Appendix: Limits and scaling of the cycle-count law for gate-switching instability

1. Model and conventions

Each switching cycle of the gate of a SiC MOSFET can activate defects at or near the oxide interface. The model rests on four premises. Defects act independently. An activated defect stays activated. Each defect adds a fixed amount to the threshold voltage. Its hazard per cycle, p, depends neither on the switching frequency nor on the time between cycles.

A defect of hazard p survives one cycle unactivated with probability exp(−p), and N cycles with probability exp(−pN). Let C p^(−1−n) dp, with 0 < n < 1, be the threshold shift that the defects between p and p + dp give when all are activated. The mean drift is then

ΔV(N) = C ∫ p^(−1−n) [1 − exp(−pN)] dp.

For hazards from 0 to ∞, integration by parts removes the bracket. The boundary term vanishes as p^(1−n) at small p and as p^(−n) at large p, which leaves

ΔV(N) = (C N/n) ∫ p^(−n) exp(−pN) dp = C Γ(1−n) N^n / n.   (A1)

2. Dimensional analysis

Treat the cycle as a unit. Then p has the unit 1/cycle, and C p^(−n) is a voltage, so C has the unit V/cycle^n. With no other scale in the distribution, the one voltage that C and N can form is C N^n, times a function of n. Equation (A1) supplies that function, Γ(1−n)/n.

If the distribution is cut off at a lowest hazard a and a highest hazard b, two dimensionless groups appear:

ΔV = C N^n G(aN, bN, n).

Time enters through N = f t alone, where f is the switching frequency and t the operating time. At fixed N the drift is independent of f; at fixed t it grows as f^n under (A1).

3. Small, intermediate and large cycle counts

Take a ≪ b.

Few cycles, bN ≪ 1. Expanding the exponential to second order gives

ΔV ≈ C N (b^(1−n) − a^(1−n))/(1−n) − C N² (b^(2−n) − a^(2−n))/[2(2−n)].

The drift starts linearly, and the depletion of the fastest defects bends it downward.

Intermediate counts, 1/b ≪ N ≪ 1/a. Subtract from (A1) the parts of the integral above b and below a. Above b, the bracket is 1 up to a term of order exp(−bN); below a, it is pN to leading order. Hence

ΔV ≈ C [Γ(1−n) N^n/n − b^(−n)/n − a^(1−n) N/(1−n)].   (A2)

Many cycles, aN ≫ 1. The slowest defects control the approach to saturation:

ΔV ≈ C (a^(−n) − b^(−n))/n − C a^(−1−n) [exp(−aN)/N] [1 − (1+n)/(aN)].

Crossovers. Equating the linear law for a ≪ b with (A1), and then (A1) with the saturation level C a^(−n)/n, gives

N₁ = (1/b) [Γ(2−n)/n]^(1/(1−n)),
N₂ = (1/a) Γ(1−n)^(−1/n).

Local exponent. Differentiating (A2) and keeping first-order corrections gives

d ln ΔV/d ln N ≈ n {1 + [(bN)^(−n) − (aN)^(1−n)]/Γ(1−n)}.   (A3)

The missing fast defects raise the apparent exponent and the missing slow defects lower it. The two effects cancel at N* = b^(−n) a^(−(1−n)), where each bracketed term equals (a/b)^(n(1−n)). A wide span b/a therefore brings the exponent close to n, but more slowly as n approaches 0 or 1.

4. Small and large n

The prefactor of (A1) diverges at both ends of 0 < n < 1. A cutoff removes each divergence. Below, γ is Euler's constant.

n → 0. Fast defects cause the divergence. Keep b finite, let a → 0 and take bN ≫ 1. With s = ln(bN) + γ,

ΔV ≈ C b^(−n) [s + n(s²/2 + π²/12)].

The drift becomes logarithmic in N. The term n s²/2 equals the leading term s at n = 2/s, which marks the crossover from logarithm to power law.

n → 1. Slow defects cause the divergence. Keep a finite, let b → ∞ and take aN ≪ 1. With r = ln[1/(aN)] + 1 − γ,

ΔV ≈ C N a^(1−n) [r + (1−n)(r²/2 + π²/12 + 1/2)].

The drift becomes linear in N with a logarithmic factor. The corresponding crossover is at 1 − n = 2/r.

5. Hazard or probability

Suppose instead that the power law describes the activation probability per cycle, q, with 0 < q < 1. The survival factor is then (1−q)^N, and integration by parts gives

ΔV = (C/n) [Γ(1−n) Γ(N+1)/Γ(N+1−n) − 1].

For large N the ratio Γ(N+1)/Γ(N+1−n) tends to N^n [1 + n(1−n)/(2N)]. The growing term of (A1) is recovered, with a constant offset −C/n. For N = 1 the drift is C/(1−n).

6. Low and high frequency

The cycle-count rule depends on the premise that dwell time adds no hazard. To relax it, let every defect gain a hazard p/τ per unit operating time, with one τ for all defects. Survival becomes exp[−p(N + t/τ)], so (A1) holds with N replaced by N[1 + 1/(fτ)]:

fτ ≫ 1: ΔV ≈ C Γ(1−n) (N^n/n) [1 + n/(fτ)], governed by cycle count;
fτ ≪ 1: ΔV ≈ C Γ(1−n) [(t/τ)^n/n] (1 + n fτ), governed by operating time.

The crossover is at f = 1/τ.

7. A solar inverter mission

Consider a model inverter switching at 40 kHz for 20 years of 365 days, with an assumed 10 hours of operation per day. No activation or recovery is assigned to the idle hours. The operating time is 2.63 × 10⁸ s and the mission count is

N = 1.05 × 10¹³ cycles.

The model parameters are an assumed exponent n = 0.3, assumed cutoffs a = 10⁻¹⁵ and b = 0.01 per cycle, and an assumed drift reading of 50 mV after 10¹⁰ cycles. The results below belong to this model.

Pure power law. Scaling the reading by (N/N₀)^n, where N₀ is its cycle count, gives a mission drift of 403 mV. Under (A1), half of this drift is reached after 1.98 years. Doubling the daily hours multiplies the drift by 2^n = 1.23. Raising n by 0.02 at fixed reading multiplies it by (N/N₀)^0.02 = 1.15.

With cutoffs. Fitting C in (A2) to the same reading gives C = 1.16 × 10⁻⁵ V, with N counted as a pure number, and a mission drift of 399 mV. The saturation level is 1220 mV.

Position among the regimes:

Linear to power law: N₁ = 487 cycles, or 12.2 ms of switching.
Balance of the two cutoff effects: N* = 1.26 × 10¹¹ cycles.
Power law to saturation: N₂ = 4.19 × 10¹⁴ cycles, or 39.9 missions.

The reading lies below N* and the mission end above it. By (A3) the local exponent therefore falls from above n to below n, reaching 0.291 at the end of the mission.

The drift follows the power law (A1) over the middle decades of N and falls below it at both ends, towards the linear start below N₁ and towards saturation above N₂. The figure shows the full drift integral between the cutoffs a = 10⁻¹⁵ and b = 0.01 per cycle beside (A1), both with n = 0.3 and C = 1.16 × 10⁻⁵ V. At the mission count the two curves still nearly coincide.

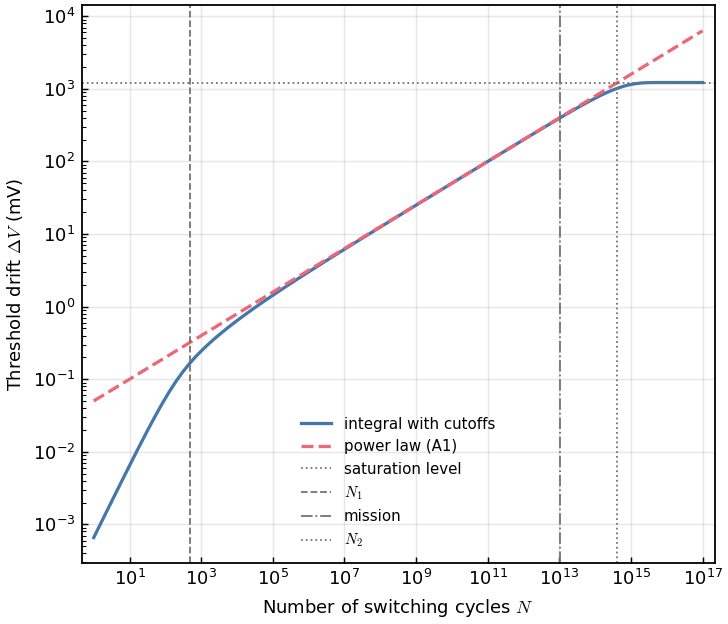

At the mission count the crossovers in n lie at 0.0771 on the logarithmic side and 0.598 on the linear side. The assumed exponent lies between them.

Dwell time. For an assumed τ of 10 ms the crossover frequency is 100 Hz. At the mission frequency the fractional excess n/(fτ) is 7.50 × 10⁻⁴. A reading taken at the same frequency contains the same factor, so the pure power-law extrapolation from that reading is unchanged.